# Freeze-in temperature of thermal donor annihilation on cooling

A silicon wafer contains thermal donors, which are oxygen-related donors, at a concentration $N$. An anneal at temperature $T_0$ annihilates them, and the wafer is then cooled. Annihilation continues during the cooling ramp, at a rate that falls with temperature. This derivation gives the fraction of donors that survives the ramp, and the freeze-in temperature, at which the donors annihilate at the same relative rate as that at which cooling reduces the rate constant.

## 1. Premises and conventions

1. Annihilation is first order: each donor present at time $t$ disappears with probability $k\,dt$ in the interval $dt$, whatever the value of $N$.
2. The rate constant follows an Arrhenius law with constant $k_0>0$ and $E>0$:
$$k(T)=k_0\,e^{-E/(k_BT)}.$$
3. The wafer has one uniform temperature, which falls linearly from $T_0$ at $t=0$ to an end temperature $T_e$:
$$T(t)=T_0-qt .$$
4. No donors form during the ramp.

The cooling rate $q$ is a positive number, $T$ is the absolute temperature, and $\ln$ is the natural logarithm. The abbreviation
$$x=\frac{E}{k_BT}$$
carries the same index as its temperature, so that $x_0=E/(k_BT_0)$.

## 2. The surviving fraction as an integral

Premises 1 and 4 give the rate equation
$$\frac{dN}{dt}=-k(T(t))\,N .$$
Dividing by $N$ and integrating over the ramp gives
$$\ln\frac{N_{\text{end}}}{N_0}=-\int_0^{t_e}k(T(t))\,dt ,$$
where $N_0$ is the concentration at the start of the ramp and $t_e=(T_0-T_e)/q$ is its duration.

Premise 3 gives $dt=-dT/q$. The minus sign is absorbed by exchanging the limits:
$$\int_0^{t_e}k\,dt=\frac1q\int_{T_e}^{T_0}k(T)\,dT .$$

Define the *remaining exponent* at temperature $T$ as the integral for cooling from $T$ towards absolute zero:
$$\Lambda(T)=\frac1q\int_0^{T}k(T')\,dT' . \tag{1}$$
The surviving fraction $S=N_{\text{end}}/N_0$ is then
$$S=\exp\{-[\Lambda(T_0)-\Lambda(T_e)]\} . \tag{2}$$

Two consequences follow. The fraction $S$ does not depend on $N_0$, because the rate equation is linear. For fixed $T_0$ and $T_e$, $\ln S$ is proportional to $1/q$, because $q$ enters (1) as a prefactor.

## 3. Evaluating the integral, with bounds

The Arrhenius factor varies through its exponent, which suggests comparing $\Lambda$ with the function
$$\Lambda_1(T)=\frac{k_BT^2\,k(T)}{qE} . \tag{3}$$

Its derivative follows from the product rule. Since
$$\frac{dk}{dT}=\frac{E}{k_BT^2}\,k ,$$
we have
$$\frac{d\Lambda_1}{dT}=\frac{k_B}{qE}\left(2Tk+T^2\frac{E}{k_BT^2}k\right)=\frac{k(T)}{q}\left(1+\frac{2k_BT}{E}\right). \tag{4}$$

As $T\to0$, both $T^2$ and $k(T)$ tend to zero, so $\Lambda_1(0)=0$. Integrating (4) from zero therefore gives
$$\Lambda_1(T)=\frac1q\int_0^T k(T')\left(1+\frac{2k_BT'}{E}\right)dT' . \tag{5}$$

The bracket in (5) exceeds 1 for every $T'>0$, so $\Lambda_1(T)>\Lambda(T)$. The bracket is also smaller than $1+2k_BT/E=1+2/x$ for every $T'<T$, so $\Lambda_1(T)<(1+2/x)\Lambda(T)$. Together,
$$\frac{x}{x+2}\,\Lambda_1(T)<\Lambda(T)<\Lambda_1(T). \tag{6}$$

When $x\gg1$, the two bounds approach each other and $\Lambda\approx\Lambda_1$. The relative error of this replacement is bounded by (6):
$$0<\frac{\Lambda_1-\Lambda}{\Lambda_1}<\frac{2}{x+2}.$$

If, in addition, $T_e$ is low enough that $\Lambda_1(T_e)\ll1$, then $\Lambda(T_e)$ can be dropped from (2), since it is smaller still. Replacing $\Lambda(T_0)$ by $\Lambda_1(T_0)$ changes the exponent by less than $2\Lambda_1(T_0)/(x_0+2)$. If this bound is also small compared with 1, the result is
$$\boxed{S\approx\exp\left[-\frac{k_BT_0^2\,k(T_0)}{qE}\right]} \tag{7}$$

The sign of the error is known. By (6), the exponent in (7) is larger in magnitude than the one in (2), so (7) gives a smaller surviving fraction than (2).

### The ramp as an equivalent hold

Equation (7) has the form $S\approx e^{-k(T_0)t_{\text{eq}}}$ with
$$t_{\text{eq}}=\frac{k_BT_0^2}{qE}. \tag{8}$$
A hold of duration $t_h$ at $T_0$ multiplies the concentration by $e^{-k(T_0)t_h}$. Hold and ramp together multiply it by approximately $e^{-k(T_0)(t_h+t_{\text{eq}})}$. The ramp thus acts like an additional hold of duration $t_{\text{eq}}$ at the anneal temperature. This duration does not contain $k_0$.

## 4. The freeze-in temperature

When the wafer passes a temperature $T$ on its way down, the fraction of the donors present at that moment that survives further cooling to absolute zero is $e^{-\Lambda(T)}$. Annihilation still matters when $\Lambda(T)$ is large and has nearly ended when $\Lambda(T)\ll1$. The dividing line is set by convention at a remaining exponent of 1, evaluated with $\Lambda_1$:
$$\Lambda_1(T_f)=1 .$$
Inserting (3) gives
$$\boxed{k(T_f)=\frac{qE}{k_BT_f^2}} \tag{9}$$

By (4), $\Lambda_1$ increases strictly with $T$. It starts from zero and grows without limit, because $k\to k_0$ while $T^2\to\infty$. Equation (9) therefore has one solution for every positive $q$, $k_0$ and $E$.

### Meaning as a balance of two rates

On the ramp, the rate constant itself decays at the relative rate
$$-\frac1k\frac{dk}{dt}=\frac{q}{k}\frac{dk}{dT}=\frac{qE}{k_BT^2}. \tag{10}$$
The right-hand side is that of (9). At $T_f$ the donors annihilate at the same relative rate as that at which cooling reduces the rate constant. Above $T_f$ annihilation is the faster process; below $T_f$ the loss of rate constant is faster. This ordering follows because the ratio of the two rates is $\Lambda_1(T)$, which increases with $T$.

### How sharply annihilation stops

Define the width
$$w=\frac{k_BT_f^2}{E}=\frac{T_f}{x_f}.$$
Dividing $\Lambda_1(T)$ by $\Lambda_1(T_f)=1$ eliminates $k_0$ and $q$:
$$\Lambda_1(T)=\left(\frac{T}{T_f}\right)^2\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_f}\right)\right]. \tag{11}$$
For $T<T_f$, the difference of reciprocals obeys
$$\frac1T-\frac1{T_f}=\frac{T_f-T}{T\,T_f}>\frac{T_f-T}{T_f^2},$$
and the prefactor in (11) is smaller than 1. With (6) this gives
$$\Lambda(T)<\Lambda_1(T)<e^{-(T_f-T)/w}\qquad(T<T_f). \tag{12}$$
The fraction still to be lost is $1-e^{-\Lambda}$, which is smaller than $\Lambda$. At $m$ widths below $T_f$, it is therefore smaller than $e^{-m}$.

At $T_f$ itself annihilation has not ended. By (6), $\Lambda(T_f)$ lies between $x_f/(x_f+2)$ and 1, so for $x_f\gg1$ further cooling reduces the concentration by a factor of about $e$.

### Error from using the approximate exponent

Let $T_*$ be the temperature at which the integral itself satisfies $\Lambda(T_*)=1$. The bounds (6) then require
$$1<\Lambda_1(T_*)<1+\frac{2}{x_*}.$$
Since $\Lambda_1$ increases with $T$, the first inequality gives $T_*>T_f$.

Next, take the logarithm of $\Lambda_1\propto T^2e^{-E/(k_BT)}$ and integrate its derivative between the two temperatures:
$$\ln\Lambda_1(T_*)=\int_{T_f}^{T_*}\left(\frac{E}{k_BT^2}+\frac2T\right)dT>\frac{E}{k_BT_*^2}\,(T_*-T_f).$$
The inequality drops the positive term $2/T$ and replaces $1/T^2$ by its smallest value in the interval. On the other side, $\ln(1+2/x_*)<2/x_*$. Combining the two gives
$$0<T_*-T_f<\frac{2T_*}{x_*^2}. \tag{13}$$
The error in the freeze-in temperature is thus of second order in $1/x_*$, although the error in the exponent is of first order.

## 5. Explicit solution and effect of cooling rate

In terms of $x_f$, the right-hand side of (9) is
$$\frac{qE}{k_BT_f^2}=\frac{qk_B}{E}\,x_f^2 .$$
Setting this equal to $k_0e^{-x_f}$ and rearranging gives
$$x_f^2e^{x_f}=B,\qquad B=\frac{k_0E}{k_Bq}. \tag{14}$$
The positive square root, divided by 2, is
$$\frac{x_f}{2}\,e^{x_f/2}=\frac{\sqrt B}{2}.$$
The Lambert function $W$, on its principal branch, is defined for positive $z$ by $W(z)e^{W(z)}=z$. Hence $x_f=2W(\sqrt B/2)$ and
$$T_f=\frac{E}{2k_B\,W\!\left(\tfrac12\sqrt{k_0E/(k_Bq)}\right)} . \tag{15}$$

The effect of the cooling rate follows from the logarithm of (14), $x_f+2\ln x_f=\ln B$. At fixed $k_0$ and $E$, its differential is
$$\left(1+\frac2{x_f}\right)dx_f=-d\ln q .$$
Since $x_f\propto1/T_f$, we also have $dx_f=-x_f\,d\ln T_f$. Substitution gives
$$\frac{d\ln T_f}{d\ln q}=\frac1{x_f+2}. \tag{16}$$
Faster cooling raises the freeze-in temperature, and for $x_f\gg1$ the dependence is weak. 

## 6. Order of calculation

1. Compute $x_0$ and $k(T_0)$.
2. Obtain $\Lambda_1(T_0)$ from (3), and bound $\Lambda(T_0)$ with (6).
3. Check that $\Lambda_1(T_e)\ll1$ and $2\Lambda_1(T_0)/(x_0+2)\ll1$, then find $S$ from (7).
4. Find $T_f$ from (15) and compare it with $T_0$.

The comparison in step 4 has a direct meaning. If $T_0<T_f$, then $\Lambda(T_0)<\Lambda_1(T_0)<1$, and more than a fraction $e^{-1}$ of the donors present at the start of the ramp survives it. The anneal hold must then provide most of any large reduction. If $T_0>T_f$, then $\Lambda_1(T_0)>1$, and the ramp contributes an exponent that grows with $T_0$.

## 7. Numerical illustration: cooling after a donor-killing anneal

A wafer is cooled at 50 K/s from an anneal at 650 °C to 300 K. The model uses an assumed activation energy $E=$ 2.5 eV and an assumed prefactor $k_0=$ 10¹⁴ s⁻¹. The results below belong to this model.

**Rate at the anneal temperature.** With 0 °C equal to 273.15 K, the start temperature is $T_0=$ 923.15 K, which gives $x_0=$ 31.43 and $k(T_0)=$ 2.25 s⁻¹.

**Surviving fraction.** Equation (8) gives an equivalent hold of 0.587 s. The exponent is $\Lambda_1(T_0)=k(T_0)t_{\text{eq}}=$ 1.32, and (7) gives $S\approx$ 0.267. At the end temperature, $\Lambda_1(T_e)=$ 6.2 × 10⁻³⁰, which justifies dropping that term. Numerical integration of (2) gives an exponent of 1.24 and $S=$ 0.288. As derived, (7) gives the smaller surviving fraction.

**Freeze-in temperature.** Equation (15) gives $x_f=$ 31.69 and $T_f=$ 915.5 K, or 642.4 °C. The wafer reaches this temperature 0.15 s after the ramp begins. Solving $\Lambda(T_*)=1$ by numerical integration gives $T_*=$ 917.2 K. The difference $T_*-T_f$ is 1.62 K, below the bound of 1.83 K from (13).

**Completion of freeze-in.** The width is $w=$ 28.9 K. Of the donors present at the start of the ramp, a fraction 0.740 remains at $T_f$. Of those, a fraction 0.390 survives to the end. At three widths below $T_f$, which is 828.9 K, further cooling removes a fraction 0.0279 of the donors still present, less than the bound $e^{-3}=$ 0.0498.

**Slower cooling.** At 5 K/s the freeze-in temperature falls to 583.7 °C. The exponent scales as $1/q$, so the surviving fraction falls to 3.98 × 10⁻⁶.

The anneal temperature $T_0$ is varied in the plot of the surviving fraction from (2), for cooling at 50 K/s and 5 K/s with $E=$ 2.5 eV, $k_0=$ 10¹⁴ s⁻¹ and $T_e=$ 300 K held fixed. Each curve falls from near 1 to near 0 around its own freeze-in temperature, marked by a vertical line. Slower cooling moves this drop to lower anneal temperatures.

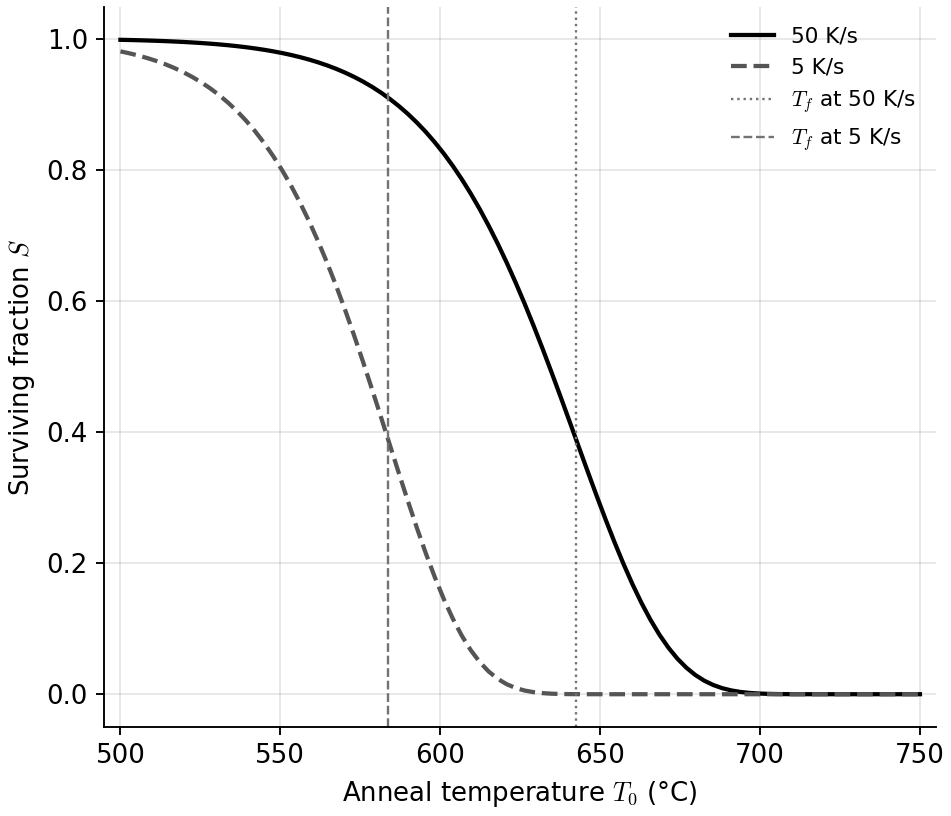

| Cooling rate (K/s) | $T_f$ (°C) | Surviving fraction from (2) |
|---|---|---|
| 50 | 642.4 | 0.288 |
| 5 | 583.7 | 3.98 × 10⁻⁶ |

For the ramp at 50 K/s, the model's freeze-in temperature is 7.61 K below the anneal temperature, and the ramp does the annihilating work of a hold of about 0.59 s at 650 °C.